\section{Stacking rule for the hexagonal cells of layered Ge--Sb--Te}

A layered crystal of composition $(\mathrm{GeTe})_n(\mathrm{Sb_2Te_3})_m$ carries two sequences along its stacking direction: the sequence of chemical species and spacings, and the sequence of lateral positions of the atomic planes. A translation of the crystal has to preserve both. We determine all such translations, and from them the number of chemical repeats in the hexagonal cell.

\subsection{Premises and conventions}

Let $\mathbf e_x,\mathbf e_y,\mathbf e_z$ be Cartesian unit vectors, with $\mathbf e_z$ along the stacking direction. Vectors perpendicular to $\mathbf e_z$ are called lateral. The triangular net $\Lambda$ is defined by
\begin{equation}
\mathbf a_1=a\,\mathbf e_x,\qquad
\mathbf a_2=-\frac a2\,\mathbf e_x+\frac{\sqrt3\,a}{2}\,\mathbf e_y,\qquad
\Lambda=\{u\mathbf a_1+v\mathbf a_2:\ u,v\in\mathbb Z\}.
\label{eq:net}
\end{equation}
The two basis vectors have length $a$ and enclose $120^\circ$, so that $\mathbf a_1\cdot\mathbf a_2=-a^2/2$, and a cell of the net has area $\sqrt3\,a^2/2$. For lateral vectors, $\mathbf r\equiv\mathbf r'$ means that $\mathbf r-\mathbf r'$ belongs to $\Lambda$. Congruences between integers are marked by their modulus. We adopt four premises.

\begin{enumerate}
\item[P1.] \emph{Layers.} The crystal is an infinite stack of flat atomic planes, called layers and numbered by $j\in\mathbb Z$ in order of increasing height $z_j$. The sites of layer $j$ have the lateral positions $\mathbf r_j+\Lambda$, with the same net for every layer. The spacings $d_j=z_{j+1}-z_j$ are positive and need not be equal.

\item[P2.] \emph{Occupation.} Every site holds one atom, and all sites of layer $j$ carry the same label $X_j$. The label is Ge, Sb, Te or a fixed statistical mixture of these; for a mixture, statements about symmetry refer to the averaged structure. A gap between two adjacent Te planes is a spacing and is not counted as a layer.

\item[P3.] \emph{Repeat.} The sequence of pairs $(X_j,d_j)$ is periodic, and $N$ is its least positive period. A set of $N$ consecutive layers is called a repeat. Per cell of the net, a repeat contains $n$ formula units of GeTe and $m$ of $\mathrm{Sb_2Te_3}$, where $n$ and $m$ are non-negative integers, not both zero.

\item[P4.] \emph{Stacking.} The layers are close packed, in the sense that the sites of each layer lie over centres of the triangles of the layer below. The stacking is unbroken, in the sense that no layer has the same lateral positions as the layer two below it. Both conditions also hold across the gaps between Te planes.
\end{enumerate}

By P1 and P2 each layer contributes one atom per cell of the net. A formula unit of GeTe has two atoms and one of $\mathrm{Sb_2Te_3}$ has five, so the number of layers in a repeat and the height $D$ of a repeat are
\begin{equation}
N=2n+5m,\qquad D=\sum_{j=0}^{N-1}d_j .
\label{eq:repeat}
\end{equation}
Because the spacings have period $N$, any $N$ consecutive spacings add up to $D$, and hence $z_{j+N}=z_j+D$ for every $j$. The integers $n$ and $m$ count the content of the shortest repeat; they are not to be reduced by a common factor or multiplied by one.

A \emph{translation} of the crystal is a displacement that carries every site onto a site with the same label. The \emph{hexagonal cell} is the cell with edges $\mathbf a_1$, $\mathbf a_2$ and $c\,\mathbf e_z$, where $c$ is the length of the shortest nonzero translation parallel to $\mathbf e_z$. We place the origin on a site of layer $0$, so that $\mathbf r_0=\mathbf 0$ and $z_0=0$.

\subsection{The three lateral positions}

The short diagonal $\mathbf a_1+\mathbf a_2$ divides a cell of $\Lambda$ into two equilateral triangles. One has the corners $\mathbf 0$, $\mathbf a_1$, $\mathbf a_1+\mathbf a_2$, and the other has the corners $\mathbf 0$, $\mathbf a_2$, $\mathbf a_1+\mathbf a_2$. Averaging the corners gives their centres,
\begin{equation}
\mathbf s=\frac{2\mathbf a_1+\mathbf a_2}{3},\qquad
\mathbf s'=\frac{\mathbf a_1+2\mathbf a_2}{3}
=\mathbf a_1+\mathbf a_2-\mathbf s\equiv-\mathbf s .
\label{eq:centres}
\end{equation}
The squared length of $\mathbf s$ is $(4a^2+a^2-2a^2)/9=a^2/3$. A site over the centre of a triangle is therefore laterally displaced by $a/\sqrt3$ from each of the three corners, and the shortest distance between sites of layers $j$ and $j+1$ is
\begin{equation}
\ell_j=\sqrt{a^2/3+d_j^{\,2}} .
\label{eq:distance}
\end{equation}

For an integer $q$, the vector $q\mathbf s$ has the components $2q/3$ and $q/3$ in the basis $\mathbf a_1,\mathbf a_2$. The second is an integer if and only if $3$ divides $q$, and the first is then an integer as well. Thus
\begin{equation}
q\,\mathbf s\in\Lambda\quad\Longleftrightarrow\quad q\equiv0\pmod 3 .
\label{eq:order}
\end{equation}
The multiples of $\mathbf s$ consequently fall into three classes, which we name A, B and C:
\begin{equation}
\mathrm A:\ \Lambda,\qquad
\mathrm B:\ \mathbf s+\Lambda,\qquad
\mathrm C:\ 2\mathbf s+\Lambda=-\mathbf s+\Lambda .
\label{eq:ABC}
\end{equation}

By Eq.~\eqref{eq:centres}, the centres of the triangles of layer $j$ form the two nets $\mathbf r_j\pm\mathbf s+\Lambda$. The first condition of P4 places layer $j+1$ over one of them:
\begin{equation}
\mathbf r_{j+1}\equiv\mathbf r_j+\sigma_j\mathbf s,\qquad \sigma_j=\pm1 .
\label{eq:step}
\end{equation}
Two successive steps give $\mathbf r_{j+2}-\mathbf r_j\equiv(\sigma_j+\sigma_{j+1})\mathbf s$. The sum $\sigma_j+\sigma_{j+1}$ is $0$ for opposite signs and $\pm2$ for equal signs. By Eq.~\eqref{eq:order}, layer $j+2$ returns to the position of layer $j$ in the first case and does not in the second. The second condition of P4 thus requires $\sigma_{j+1}=\sigma_j$, and by induction all steps have the same sign.

Turning the lateral axes through $180^\circ$ replaces $\mathbf a_1,\mathbf a_2$ by their negatives. This leaves $\Lambda$ unchanged and reverses $\mathbf s$, so we may choose the axes such that every $\sigma_j=+1$. With this convention $\mathbf r_j\equiv j\mathbf s$, the layers follow the order ABCABC\ldots\ upwards, and the sites of the crystal are
\begin{equation}
\mathbf R_{uvj}=u\mathbf a_1+v\mathbf a_2+j\,\mathbf s+z_j\mathbf e_z,
\qquad u,v,j\in\mathbb Z .
\label{eq:sites}
\end{equation}

\subsection{The translations of the crystal}

Let $\mathbf T=\mathbf T_\parallel+T_z\mathbf e_z$ be a translation, with $\mathbf T_\parallel$ lateral. It carries each horizontal plane into a horizontal plane and preserves the order of heights. It therefore maps the layers one to one onto the layers without changing their order, which means that it takes layer $j$ to layer $j+q$ with a single integer $q$ for all $j$. Labels, heights and lateral positions must match, so
\begin{equation}
X_{j+q}=X_j,\qquad z_{j+q}=z_j+T_z,\qquad
\mathbf T_\parallel\equiv\mathbf r_{j+q}-\mathbf r_j\equiv q\,\mathbf s
\label{eq:match}
\end{equation}
for every $j$. Subtracting the height condition for $j$ from that for $j+1$ gives $d_{j+q}=d_j$. Together with the first condition, this says that a shift by $q$ leaves the sequence $(X_j,d_j)$ unchanged.

Write $q=pN+q'$ with integers $p$ and $q'$ such that $0\le q'<N$. Shifts by $q$ and by $pN$ both leave the sequence unchanged, and so does the shift by their difference $q'$. Since $N$ is the least positive period by P3, it follows that $q'=0$. Hence $q=pN$, and Eq.~\eqref{eq:match} gives $T_z=pD$ and $\mathbf T_\parallel\equiv pN\mathbf s$. Every translation therefore has the form
\begin{equation}
\mathbf T=u\mathbf a_1+v\mathbf a_2+p\,\mathbf t,\qquad
\mathbf t=N\mathbf s+D\,\mathbf e_z,\qquad u,v,p\in\mathbb Z .
\label{eq:lattice}
\end{equation}

Conversely, each vector of this form is a translation. The vectors $\mathbf a_1$ and $\mathbf a_2$ map every layer onto itself. For the third generator, Eq.~\eqref{eq:sites} and $z_{j+N}=z_j+D$ give
\begin{equation}
\mathbf R_{uvj}+\mathbf t
=u\mathbf a_1+v\mathbf a_2+(j+N)\,\mathbf s+z_{j+N}\mathbf e_z
=\mathbf R_{u,v,j+N},
\label{eq:converse}
\end{equation}
and the site reached has the label $X_{j+N}=X_j$. Equation~\eqref{eq:lattice} is thus the complete translation lattice, and $\mathbf a_1,\mathbf a_2,\mathbf t$ are primitive vectors. The lateral part of $\mathbf t$ drops out of their triple product, so the primitive cell has the volume
\begin{equation}
V_{\mathrm P}=(\mathbf a_1\times\mathbf a_2)\cdot\mathbf t=\frac{\sqrt3}{2}\,a^2D .
\label{eq:primitive}
\end{equation}
It holds one repeat, that is $N$ atoms, for all $n$ and $m$.

\subsection{The stacking rule}

The hexagonal cell requires a translation with no lateral part. In Eq.~\eqref{eq:lattice} the lateral part is $u\mathbf a_1+v\mathbf a_2+pN\mathbf s$, and integers $u,v$ that make it vanish exist if and only if $pN\mathbf s$ belongs to $\Lambda$. By Eq.~\eqref{eq:order} this condition is
\begin{equation}
pN\equiv0\pmod 3 .
\label{eq:condition}
\end{equation}
Let $Z$ be its least positive solution $p$. Then $c=ZD$, and the hexagonal cell holds $Z$ repeats and $L=ZN$ layers. If $3$ divides $N$, then $p=1$ is a solution. If it does not, then $3$, being prime, must divide $p$, and the least solution is $p=3$. A cell of two repeats is thereby excluded, and
\begin{equation}
Z=\frac{3}{\gcd(N,3)},\qquad L=ZN=\operatorname{lcm}(N,3).
\label{eq:lcm}
\end{equation}

It remains to express the divisibility of $N$ through the composition. From Eq.~\eqref{eq:repeat},
\begin{equation}
N=2n+5m=3(n+2m)-(n+m)\equiv-(n+m)\pmod 3 .
\label{eq:residue}
\end{equation}
Thus $N$ is a multiple of $3$ if and only if $n+m$ is. Inserting this in Eq.~\eqref{eq:lcm} gives the stacking rule, valid under P1--P4:
\begin{equation}
(Z,\;L,\;c)=
\begin{cases}
\bigl(1,\ 2n+5m,\ D\bigr), & n+m\equiv0\pmod 3,\\[4pt]
\bigl(3,\ 3(2n+5m),\ 3D\bigr), & n+m\not\equiv0\pmod 3 .
\end{cases}
\label{eq:rule}
\end{equation}
\emph{If the shortest repeat of $(\mathrm{GeTe})_n(\mathrm{Sb_2Te_3})_m$ has $2n+5m$ close-packed layers in unbroken ABC stacking, the hexagonal cell holds one repeat when $n+m$ is a multiple of $3$ and three repeats otherwise.}

The two kinds of formula unit enter with equal weight because they produce the same lateral shift. The two layers of a GeTe unit advance the position by $2\mathbf s\equiv-\mathbf s$, and the five layers of an $\mathrm{Sb_2Te_3}$ unit advance it by $5\mathbf s\equiv-\mathbf s$. A repeat contains $n+m$ units and so advances it by $-(n+m)\mathbf s$.

Neither the order of the labels within a repeat nor the values of the spacings appear in Eq.~\eqref{eq:lcm}. Exchanging Ge and Sb between layers, or changing the spacings, therefore leaves $Z$ and $L$ unchanged, provided that the least period remains $N$ and P4 continues to hold. For stacks that satisfy the premises with the listed $n$ and $m$, the rule gives the following cells.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Content of a repeat & $n$ & $m$ & $n+m$ & $N$ & $Z$ & $L$\\
\hline
GeTe & 1 & 0 & 1 & 2 & 3 & 6\\
$\mathrm{Sb_2Te_3}$ & 0 & 1 & 1 & 5 & 3 & 15\\
$\mathrm{GeSb_2Te_4}$ & 1 & 1 & 2 & 7 & 3 & 21\\
$\mathrm{Ge_2Sb_2Te_5}$ & 2 & 1 & 3 & 9 & 1 & 9\\
$\mathrm{Ge_3Sb_2Te_6}$ & 3 & 1 & 4 & 11 & 3 & 33\\
$\mathrm{GeSb_4Te_7}$ & 1 & 2 & 3 & 12 & 1 & 12\\
\hline
\end{tabular}
\end{center}

\subsection{The lattice in the two cases}

A rotation through $120^\circ$ about the $z$ axis takes $\mathbf a_1$ to $\mathbf a_2$ and $\mathbf a_2$ to $-\mathbf a_1-\mathbf a_2$. It preserves $\Lambda$ and permutes cyclically the three vectors
\begin{equation}
\mathbf s_1=\mathbf s,\qquad
\mathbf s_2=\mathbf s-\mathbf a_1,\qquad
\mathbf s_3=\mathbf s-\mathbf a_1-\mathbf a_2 .
\label{eq:star}
\end{equation}
All three are congruent to $\mathbf s$, so the rotation maps each of the nets A, B and C onto itself. The crystal therefore has a threefold axis in both cases of Eq.~\eqref{eq:rule}.

When $3$ divides $n+m$, the vector $N\mathbf s$ lies in $\Lambda$ and can be subtracted from $\mathbf t$. The vectors $\mathbf a_1$, $\mathbf a_2$ and $D\mathbf e_z$ are then primitive, and the lattice is primitive hexagonal.

Otherwise define $\epsilon=\pm1$ by $N\equiv\epsilon\pmod 3$. By Eq.~\eqref{eq:residue}, $\epsilon=+1$ when $n+m$ leaves the remainder $2$, and $\epsilon=-1$ when it leaves the remainder $1$. The translations $\mathbf t$ and $2\mathbf t$ have the heights $c/3$ and $2c/3$ and lateral parts congruent to $\epsilon\mathbf s$ and $-\epsilon\mathbf s$. In fractions of the edges of the hexagonal cell, the lattice points in that cell are
\begin{equation}
\begin{aligned}
\epsilon=+1:&\quad (0,0,0),\quad(\tfrac23,\tfrac13,\tfrac13),\quad(\tfrac13,\tfrac23,\tfrac23),\\
\epsilon=-1:&\quad (0,0,0),\quad(\tfrac13,\tfrac23,\tfrac13),\quad(\tfrac23,\tfrac13,\tfrac23).
\end{aligned}
\label{eq:centring}
\end{equation}
These two arrangements are called the obverse and the reverse setting of rhombohedral centring. Reversing $\mathbf a_1$ and $\mathbf a_2$ turns one into the other, so the assignment of a setting to a composition rests on our convention $\sigma_j=+1$.

To construct the rhombohedral cell, take the three translations
\begin{equation}
\mathbf b_i=\epsilon\,\mathbf s_i+D\,\mathbf e_z,\qquad i=1,2,3 .
\label{eq:rhombvectors}
\end{equation}
They satisfy $\mathbf b_1-\mathbf b_2=\epsilon\mathbf a_1$ and $\mathbf b_2-\mathbf b_3=\epsilon\mathbf a_2$, and $\mathbf b_1$ differs from $\mathbf t$ by a vector of $\Lambda$. They therefore generate the whole lattice \eqref{eq:lattice} and are primitive. Since the $\mathbf s_i$ add up to zero, the body diagonal of their cell is $\mathbf b_1+\mathbf b_2+\mathbf b_3=c\,\mathbf e_z$.

The $\mathbf s_i$ have the squared length $a^2/3$ and enclose angles of $120^\circ$, so the scalar product of two different ones is $-a^2/6$. The $\mathbf b_i$ consequently have a common length $a_{\mathrm R}$ and enclose a common angle $\alpha_{\mathrm R}$, given by
\begin{equation}
a_{\mathrm R}=\sqrt{\frac{a^2}{3}+D^2},\qquad
\cos\alpha_{\mathrm R}=\frac{D^2-a^2/6}{D^2+a^2/3},\qquad D=\frac c3 .
\label{eq:rhomb}
\end{equation}

In a cell of three repeats, the indices $j$, $j+N$ and $j+2N$ are congruent to $j$, $j+\epsilon$ and $j+2\epsilon$ modulo $3$ and so run through all three remainders. Each layer of the repeat thus occurs once on A, once on B and once on C.

\subsection{The rule in reciprocal space}

Let $\mathbf Q$ be a scattering vector with integer indices $h,k,l$ referred to the hexagonal cell, so that $\mathbf Q\cdot\mathbf a_1=2\pi h$, $\mathbf Q\cdot\mathbf a_2=2\pi k$ and $Q_zc=2\pi l$. Equation~\eqref{eq:centres} gives $\mathbf Q\cdot\mathbf s=2\pi(2h+k)/3$. We assume single scattering, with a scattering factor $f_j$ that at given $\mathbf Q$ is fixed by the label $X_j$. The structure factor is the sum of $f_j\exp(i\mathbf Q\cdot\mathbf R_{00j})$ over the layers of one cell:
\begin{equation}
F_{hkl}=\sum_{j=0}^{L-1}f_j
\exp\!\left[2\pi i\left(\frac{j(2h+k)}{3}+\frac{l z_j}{c}\right)\right].
\label{eq:F}
\end{equation}
Because $L$ is a multiple of $3$ and $z_{j+L}=z_j+c$, the summand has period $L$, and any $L$ consecutive layers may be used.

For $Z=3$, raising $j$ by $N$ leaves $f_j$ unchanged and raises $z_j/c$ by $1/3$. The summand is thereby multiplied by $\omega^{\Phi}$, where $\omega=\exp(2\pi i/3)$ and $\Phi=N(2h+k)+l$. If $F^{\mathrm{rep}}_{hkl}$ denotes the sum over one repeat, then
\begin{equation}
F_{hkl}=F^{\mathrm{rep}}_{hkl}\left(1+\omega^{\Phi}+\omega^{2\Phi}\right).
\label{eq:factor}
\end{equation}
When $3$ divides $\Phi$, the bracket equals $3$. Otherwise it is a geometric sum equal to $(1-\omega^{3\Phi})/(1-\omega^{\Phi})=0$. Using $2h+k\equiv-(h-k)\pmod 3$ and Eq.~\eqref{eq:residue}, we find that $F_{hkl}$ vanishes unless
\begin{equation}
(n+m)(h-k)+l\equiv0\pmod 3\qquad(Z=3).
\label{eq:selection}
\end{equation}
For $Z=1$ the hexagonal cell is primitive, and the lattice imposes no condition on the indices. In both cases the reciprocal lattice points on the row with given $h$ and $k$ lie at
\begin{equation}
Q_z=\frac{2\pi}{D}\left[g-\frac{(n+m)(h-k)}{3}\right],\qquad g\in\mathbb Z .
\label{eq:rows}
\end{equation}
For $Z=3$ this follows by solving Eq.~\eqref{eq:selection} for $l$, and for $Z=1$ the bracket itself runs through all integers. The points on the row $h=k=0$ thus have the spacing $2\pi/D$ in either case. The points on the row $h=1$, $k=0$ are level with them for a cell of one repeat, and are displaced by one third of that spacing for a cell of three.

\subsection{What the premises on repeat and stacking contribute}

The requirement in P3 that $N$ be the least period was used to obtain $q=pN$. If $\mathrm{Sb_2Te_3}$ with a period of five layers were described by $n=0$ and $m=2$, Eq.~\eqref{eq:rule} would give $30$ layers. The corresponding vector along $\mathbf e_z$ is a translation, but it is twice the shortest one.

To isolate the role of unbroken stacking, keep P1--P3 and the close packing of Eq.~\eqref{eq:step}, but let $\nu$ of the $N$ steps of a repeat have $\sigma_j=-1$, with the same pattern in every repeat. The lateral shift across any $N$ consecutive steps is then $S\mathbf s$, where
\begin{equation}
S=\sum_{j=0}^{N-1}\sigma_j=N-2\nu\equiv\nu-(n+m)\pmod 3 .
\label{eq:reversed}
\end{equation}
The conditions on labels and heights in Eq.~\eqref{eq:match} are unchanged, so the derivation of Eq.~\eqref{eq:lattice} carries over with $S\mathbf s$ in place of $N\mathbf s$. The cell then holds one repeat when $n+m\equiv\nu\pmod 3$ and three repeats otherwise, and Eq.~\eqref{eq:rule} is the case $\nu=0$. For $n=0$ and $m=1$, a single reversed step per repeat gives $S=3$ and a cell of five layers. The composition therefore fixes the number of repeats in the cell through Eq.~\eqref{eq:rule} by virtue of P4.

\subsection{Numerical illustration: $\mathrm{Sb_2Te_3}$ with 15 layers}

Consider a model of $\mathrm{Sb_2Te_3}$ built from blocks Te--Sb--Te--Sb--Te in unbroken ABC stacking. We assume an in-plane constant $a=0.43$~nm and three spacings: $d_{\mathrm i}=0.20$~nm between the central Te plane and each Sb plane, $d_{\mathrm o}=0.17$~nm between each Sb plane and the adjacent outer Te plane, and $d_{\mathrm g}=0.28$~nm across the gap between blocks. The lengths, angle, density and amplitudes below belong to this model.

With layer $0$ on a central Te plane, layers $0$ to $4$ have the labels Te, Sb, Te, Te, Sb and the spacings $d_{\mathrm i},d_{\mathrm o},d_{\mathrm g},d_{\mathrm o},d_{\mathrm i}$. The least period must divide $5$, and it is not $1$ because the labels differ, so $N=5$, $n=0$ and $m=1$. Since $n+m=1$ is not a multiple of $3$, Eq.~\eqref{eq:rule} gives $Z=3$ and $L=15$, with
\begin{equation}
D=2d_{\mathrm i}+2d_{\mathrm o}+d_{\mathrm g}=1.02\ \mathrm{nm},\qquad
c=3D=3.06\ \mathrm{nm}.
\label{eq:numbers}
\end{equation}
Equation~\eqref{eq:sites} gives the lateral positions, and successive addition of the spacings gives the heights.

\begin{center}
\begin{tabular}{l|ccc|ccc|ccc}
\hline
Layer & $j$ & net & $z_j/c$ & $j$ & net & $z_j/c$ & $j$ & net & $z_j/c$\\
\hline
central Te & 0 & A & 0 & 5 & C & $1/3$ & 10 & B & $2/3$\\
Sb & 1 & B & 0.065 & 6 & A & 0.399 & 11 & C & 0.732\\
outer Te & 2 & C & 0.121 & 7 & B & 0.454 & 12 & A & 0.788\\
outer Te & 3 & A & 0.212 & 8 & C & 0.546 & 13 & B & 0.879\\
Sb & 4 & B & 0.268 & 9 & A & 0.601 & 14 & C & 0.935\\
\hline
\end{tabular}
\end{center}

Layers $5$ and $10$ reproduce the label and the neighbouring layers of layer $0$, but lie on C and B. Layers $3$ and $12$ are Te layers on A, but each adjoins another Te layer, whereas layer $0$ lies between two Sb layers. Layer $15$ is the first above layer $0$ that is both a central Te layer and on A.

By Eq.~\eqref{eq:distance}, the shortest distances between adjacent layers are 0.319~nm from central Te to Sb, 0.301~nm from Sb to outer Te, and 0.374~nm across the gap. Since $5\equiv-1\pmod 3$, the centring is that of Eq.~\eqref{eq:centring} with $\epsilon=-1$. Equation~\eqref{eq:rhomb} gives the primitive cell of five atoms,
\begin{equation}
a_{\mathrm R}=1.05\ \mathrm{nm},\qquad
\alpha_{\mathrm R}=23.6^\circ .
\label{eq:rhombnumbers}
\end{equation}
The hexagonal cell has the volume $3V_{\mathrm P}=0.490\ \mathrm{nm^3}$ and contains six Sb and nine Te atoms. With the given atomic masses $M_{\mathrm{Sb}}=121.76$~amu and $M_{\mathrm{Te}}=127.60$~amu, the density is
\begin{equation}
\rho=\frac{6M_{\mathrm{Sb}}+9M_{\mathrm{Te}}}{3V_{\mathrm P}}
=6.37\ \mathrm{g/cm^3}.
\label{eq:density}
\end{equation}

On the row $h=1$, $k=0$, Eq.~\eqref{eq:selection} requires $l\equiv2\pmod 3$. Choose the repeat $j=-2,\dots,2$, for which $z_{-j}=-z_j$ and $X_{-j}=X_j$. The terms with $j$ and $-j$ combine into cosines, and for these $l$ Eq.~\eqref{eq:factor} becomes
\begin{equation}
\begin{split}
F_{10l}=3\Bigl\{f_{\mathrm{Te}}
&+2f_{\mathrm{Sb}}\cos\Bigl[2\pi\Bigl(\frac23+\frac{l\,d_{\mathrm i}}{c}\Bigr)\Bigr]\\
&+2f_{\mathrm{Te}}\cos\Bigl[2\pi\Bigl(\frac43+\frac{l\,(d_{\mathrm i}+d_{\mathrm o})}{c}\Bigr)\Bigr]\Bigr\}.
\end{split}
\label{eq:Frow}
\end{equation}
We assume constant scattering factors equal to the atomic numbers, $f_{\mathrm{Sb}}=51$ and $f_{\mathrm{Te}}=52$. Among $l=0,\dots,5$, the amplitudes for $l=0,1,3,4$ vanish, and the other two are $F_{102}=-32.1$ and $F_{105}=750$. These two reflections lie at $Q_zD/2\pi=2/3$ and $5/3$, displaced from the integers by the one third that Eq.~\eqref{eq:rows} requires of a cell of three repeats and $15$ layers.

The plot below shows the sum in Eq.~\eqref{eq:F} over the cell $j=-7,\dots,7$ on this row, with $l$ treated as continuous and the same spacings and scattering factors, together with $3F^{\mathrm{rep}}$ from Eq.~\eqref{eq:Frow}. At $l=0,1,3,4$ the three repeats cancel although the amplitude of a single repeat is not zero, while at $l=2$ and $5$ they add in phase and the two curves meet. The reflection at $l=2$ is allowed but weak, because it lies close to a zero of $F^{\mathrm{rep}}$.

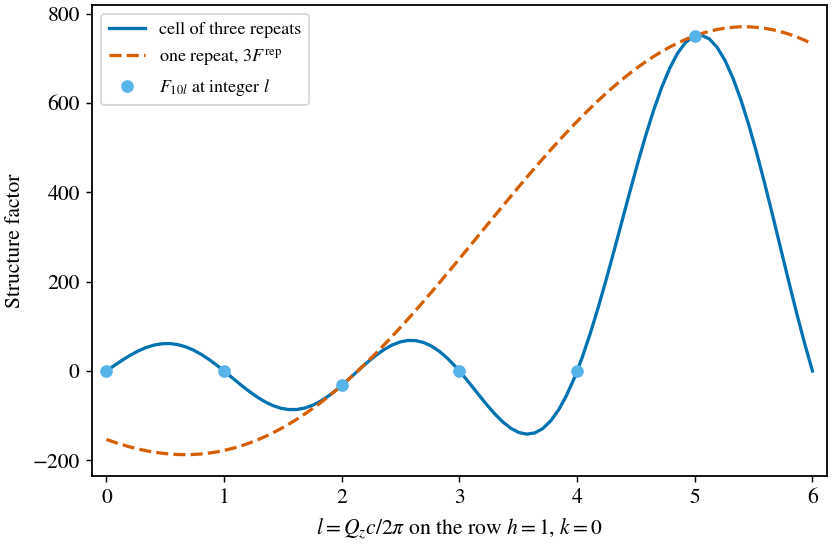

